# Type-II incommensurate ferroelectrics and the Lifshitz point

**Conventions.** One polarisation component $P(z)$, modulated along $z$ and directed perpendicular to $z$, so that $\nabla\cdot\mathbf P=0$ and the modulation creates no depolarisation field. Free energy density in SI units, relative to $P=0$:

$$f=\frac a2P^2+\frac b4P^4+\frac\delta2P'^2+\frac\lambda2P''^2,\qquad b>0,\ \lambda>0.$$

Primes are $z$-derivatives, and $\langle\cdot\rangle$ is the average over one period. The phase of lowest $\langle f\rangle$ is the stable one. A field $E$ along $P$ adds $-EP$. Cooling lowers $a$; $b,\delta,\lambda$ do not depend on temperature. Thermal fluctuations are left out (Landau theory).

"Type II" means here that the modulation comes from $\delta<0$, not from a gradient term linear in $P'$.

## Problem 1. Where does the normal phase become unstable?

(a) Show that a term $PP'$ has no effect in the bulk. (b) For $\delta<0$ find the wave number $q_0$ of the first instability and the value $a_i$ at which it occurs.

**Solution.**

(a) $PP'=(P^2)'/2$ is a total derivative. Its average over a period is zero. The lowest gradient term that acts on a single component is therefore $P'^2$.

(b) Insert $P=A\cos qz$ in the quadratic part:

$$\langle f_2\rangle=\frac{A^2}{4}\,a(q),\qquad a(q)=a+\delta q^2+\lambda q^4 .$$

Complete the square:

$$a(q)=a-\frac{\delta^2}{4\lambda}+\lambda\left(q^2+\frac{\delta}{2\lambda}\right)^2 .$$

For $\delta<0$ the minimum lies at nonzero $q$:

$$\boxed{q_0^2=-\frac{\delta}{2\lambda},\qquad a_i=\frac{\delta^2}{4\lambda}}$$

For $a\ge a_i$ every Fourier component has $a(q)\ge0$ and the quartic term is nonnegative, so $P=0$ is the stable state. For $a<a_i$ a small wave at $q_0$ lowers the energy. The temperature where $a=a_i$ is called $T_i$.

Two relations for later use: $\delta q_0^2=-2a_i$ and $\lambda q_0^4=a_i$.

## Problem 2. What does a uniform field see at $T_i$?

Find the uniform susceptibility $\chi=dP/dE$ at $E=0$ in the normal phase, and its value at $T_i$.

**Solution.** For uniform $P$ the gradient terms vanish. Minimising $f-EP$ gives

$$E=aP+bP^3\quad\Rightarrow\quad\chi=\frac1a .$$

On cooling to $T_i$, $a$ has fallen to $a_i>0$, not to zero:

$$\boxed{\chi(T_i)=\frac1{a_i}=\frac{4\lambda}{\delta^2}}$$

The uniform response stays finite. The response that diverges at $T_i$ is the one to a field with wave number $q_0$, which is $1/a(q_0)=1/(a-a_i)$.

## Problem 3. Which phases compete below $T_i$?

Take the one-harmonic family $P=m+A\cos qz$ with $\delta<0$. (a) Find $\langle f\rangle$. (b) Show that no stable state has both $m\neq0$ and $A\neq0$. (c) Give the energies of the two pure states.

**Solution.**

(a) With $\langle\cos^2\rangle=1/2$ and $\langle\cos^4\rangle=3/8$, and odd powers averaging to zero,

$$\langle f\rangle=\frac a2m^2+\frac b4m^4+\frac{a(q)\,A^2}{4}+\frac{3b\,A^4}{32}+\frac{3b\,m^2A^2}{4} .$$

The wave number enters through $a(q)$ alone. So $q=q_0$ is best for any $m$ and $A$, and $a(q_0)=a-a_i$.

(b) Put $u=m^2\ge0$ and $v=A^2\ge0$. Then $\langle f\rangle$ is quadratic in $u,v$, with Hessian determinant

$$\frac b2\cdot\frac{3b}{16}-\left(\frac{3b}4\right)^2=-\frac{15}{32}b^2<0 .$$

A stationary point with $u,v>0$ is thus a saddle. All second-order coefficients in $u,v$ are positive, so $\langle f\rangle$ grows at large $u$ or $v$ and a minimum exists. It lies on an edge, $A=0$ or $m=0$.

(c) Uniform ferroelectric state, for $a<0$:

$$P_0^2=-\frac ab,\qquad f_F=-\frac{a^2}{4b}.$$

Modulated state, for $a<a_i$:

$$A^2=\frac{4(a_i-a)}{3b},\qquad f_M=-\frac{(a_i-a)^2}{6b}.$$

The amplitude grows continuously from zero at $T_i$.

**Corollary.** In the modulated state the stiffness against a mean polarisation is

$$\left.\frac{\partial^2\langle f\rangle}{\partial m^2}\right|_{m=0}=a+\frac{3b\,A^2}{2}=2a_i-a .$$

The mixed derivative in $m$ and $A$ vanishes at $m=0$, so within the family $\chi=1/(2a_i-a)$ below $T_i$. It joins $1/a$ at $a=a_i$ and falls on further cooling. The uniform susceptibility of the family has a finite peak at $T_i$.

## Problem 4. Where is the lock-in, and of what order?

Find the value $a_c$ at which the modulated state gives way to the uniform one. Determine the order of the transition and the entropy jump.

**Solution.** For $0\le a<a_i$ the best uniform energy is zero and $f_M<0$, so the modulated state wins. For $a<0$ set $f_M=f_F$:

$$\frac{(a_i-a)^2}{6}=\frac{a^2}{4}\quad\Rightarrow\quad a_i+|a|=\sqrt{\tfrac32}\,|a| .$$

Both sides of the last equation are positive, so the root is unique:

$$\boxed{a_c=-\frac{a_i}{\sqrt{3/2}-1}=-(2+\sqrt6)\,a_i}$$

The factor $2+\sqrt6$ is 4.45. Below $a_c$ the uniform state wins.

*Order.* At $a_c$ each state is a local minimum of the family:

- uniform state: the coefficient of $A^2$ is $(a_c-a_i+3bP_0^2)/4=(-2a_c-a_i)/4>0$;
- modulated state: the stiffness against $m$ is $2a_i-a_c>0$.

The mean polarisation jumps from $0$ to $\pm\sqrt{-a_c/b}$. The transition is first order.

*Entropy.* In equilibrium $\partial\langle f\rangle/\partial a=\langle P^2\rangle/2$, because the energy is stationary in the other variables. At $a_c$

$$\langle P^2\rangle_M=\frac{A^2}2=\sqrt{\tfrac23}\,\frac{|a_c|}b,\qquad \langle P^2\rangle_F=\frac{|a_c|}b .$$

With $a=\alpha_T(T-T_0)$ and $\alpha_T>0$, the entropy density drops on cooling through the lock-in by

$$\Delta s=\frac{\alpha_T|a_c|}{2b}\left(1-\sqrt{\tfrac23}\right),$$

so latent heat is released.

## Problem 5. How does the window close?

(a) Find the width of the modulated window in $a$ and locate the Lifshitz point. (b) Does the power law depend on the one-harmonic form? (c) In which direction do higher harmonics move the lock-in?

**Solution.**

(a) From Problems 1 and 4,

$$\boxed{a_i-a_c=(3+\sqrt6)\,\frac{\delta^2}{4\lambda}}$$

The factor $3+\sqrt6$ is 5.45. For $\delta\ge0$ both gradient terms are nonnegative, so the stable state is uniform and the normal phase passes directly to the ferroelectric one at $a=0$. The normal, modulated and uniform ferroelectric phases meet at

$$a=0,\qquad\delta=0,$$

the Lifshitz point. Both boundaries $a_i(\delta)$ and $a_c(\delta)$ have zero slope there: they touch the line $a=0$ tangentially. The wave number vanishes as $q_0\propto(-\delta)^{1/2}$.

(b) Scale $P=\sqrt{a_i/b}\;p(y)$ with $y=q_0z$. Using $\delta q_0^2=-2a_i$ and $\lambda q_0^4=a_i$,

$$f=\frac{a_i^2}b\left[\frac{a}{a_i}\frac{p^2}2+\frac{p^4}4-\left(\frac{dp}{dy}\right)^2+\frac12\left(\frac{d^2p}{dy^2}\right)^2\right].$$

The bracket contains one parameter, $a/a_i$. Any phase boundary at $\delta<0$ therefore sits at a fixed multiple of $a_i$, whatever the number of harmonics. The law $\delta^2$ belongs to the full model; the factor $2+\sqrt6$ belongs to the one-harmonic form.

(c) Add $C\cos3q_0z$ to $A\cos q_0z$. The quadratic terms have no cross term. The quartic term gives, to first order in $C$,

$$\Delta\langle f\rangle=\frac{bA^3}8\,C .$$

A small negative $C$ lowers the modulated energy. At $a_c$ the modulated state then still lies below the uniform one. Any lock-in of the full model hence lies at $a<a_c$, and the one-harmonic window is a lower bound on the full width.

## Problem 6. Application to $\mathrm{Sn_2P_2(Se_xS_{1-x})_6}$

Treat the mixed crystal as a model system in which composition tunes $\delta$ through zero:

$$a=\alpha_T\,[T-T_0(x)],\qquad \delta=-g\,(x-x_L).$$

All parameters are assumed:

- Lifshitz composition $x_L$ = 0.28;
- $\alpha_T$ = 2 × 10⁶ V m C⁻¹ K⁻¹;
- $b$ = 10⁹ V m⁵ C⁻³;
- $\lambda$ = 2 × 10⁻²⁸ V m⁵ C⁻¹;
- $g$ = 4 × 10⁻¹⁰ V m³ C⁻¹.

The function $T_0(x)$ may stay open, since temperatures are counted from it. Find the modulation period at $T_i$, the two transition temperatures and the window for $x$ = 0.30, 0.32 and 0.36. For the last composition, add the susceptibility at $T_i$ and the jumps at lock-in.

**Solution.** For $x<x_L$, $\delta>0$: the model has one transition, at $T_0(x)$, directly into the uniform ferroelectric state. For $x>x_L$, $\delta<0$, and the window opens:

$$T_i-T_0=\frac{g^2(x-x_L)^2}{4\lambda\alpha_T},\qquad T_0-T_c=(2+\sqrt6)\,(T_i-T_0),$$

$$\boxed{T_i-T_c=(3+\sqrt6)\,\frac{g^2(x-x_L)^2}{4\lambda\alpha_T}}$$

The period is $2\pi/q_0$ with $q_0^2=g(x-x_L)/(2\lambda)$.

| $x$ | period (nm) | $T_i-T_0$ (K) | $T_0-T_c$ (K) | $T_i-T_c$ (K) |
|---|---|---|---|---|
| 0.30 | 44.4 | 0.0400 | 0.178 | 0.218 |
| 0.32 | 31.4 | 0.160 | 0.712 | 0.872 |
| 0.36 | 22.2 | 0.640 | 2.85 | 3.49 |

The window grows as $(x-x_L)^2$, and the period shrinks as $(x-x_L)^{-1/2}$.

The temperature $T-T_0(x)$ of the phase boundaries is plotted against composition in the one-harmonic form, with $\alpha_T$ = 2 × 10⁶ V m C⁻¹ K⁻¹, $\lambda$ = 2 × 10⁻²⁸ V m⁵ C⁻¹ and $g$ = 4 × 10⁻¹⁰ V m³ C⁻¹ held fixed. Up to $x_L$ = 0.28 the two boundaries coincide at $T_0$; beyond it they separate with zero initial slope and enclose the modulated phase. Most of this window lies below $T_0$.

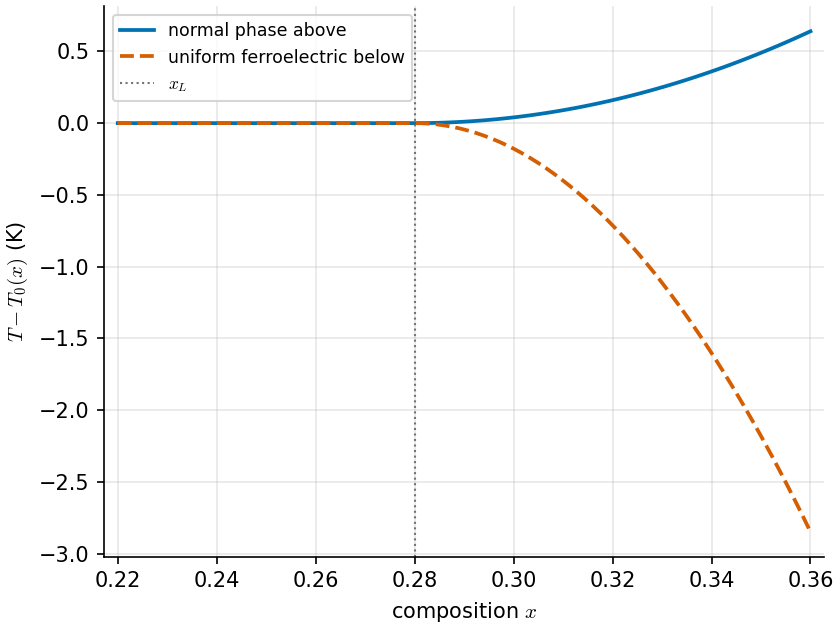

At $x$ = 0.36:

- The dimensionless uniform susceptibility at $T_i$ is $1/(\varepsilon_0a_i)$ = 8.82 × 10⁴. It is finite and scales as $(x-x_L)^{-2}$, so it diverges as the composition approaches $x_L$.
- At the one-harmonic lock-in the mean polarisation jumps from zero to 0.0755 C m⁻².
- The entropy density drops there by 1050 J m⁻³ K⁻¹.

The polarisation jump scales as $x-x_L$ and the entropy jump as $(x-x_L)^2$. As $x\to x_L$ from above, both vanish together with the window: the first-order lock-in line ends at the Lifshitz point. These numbers are those of the assumed model.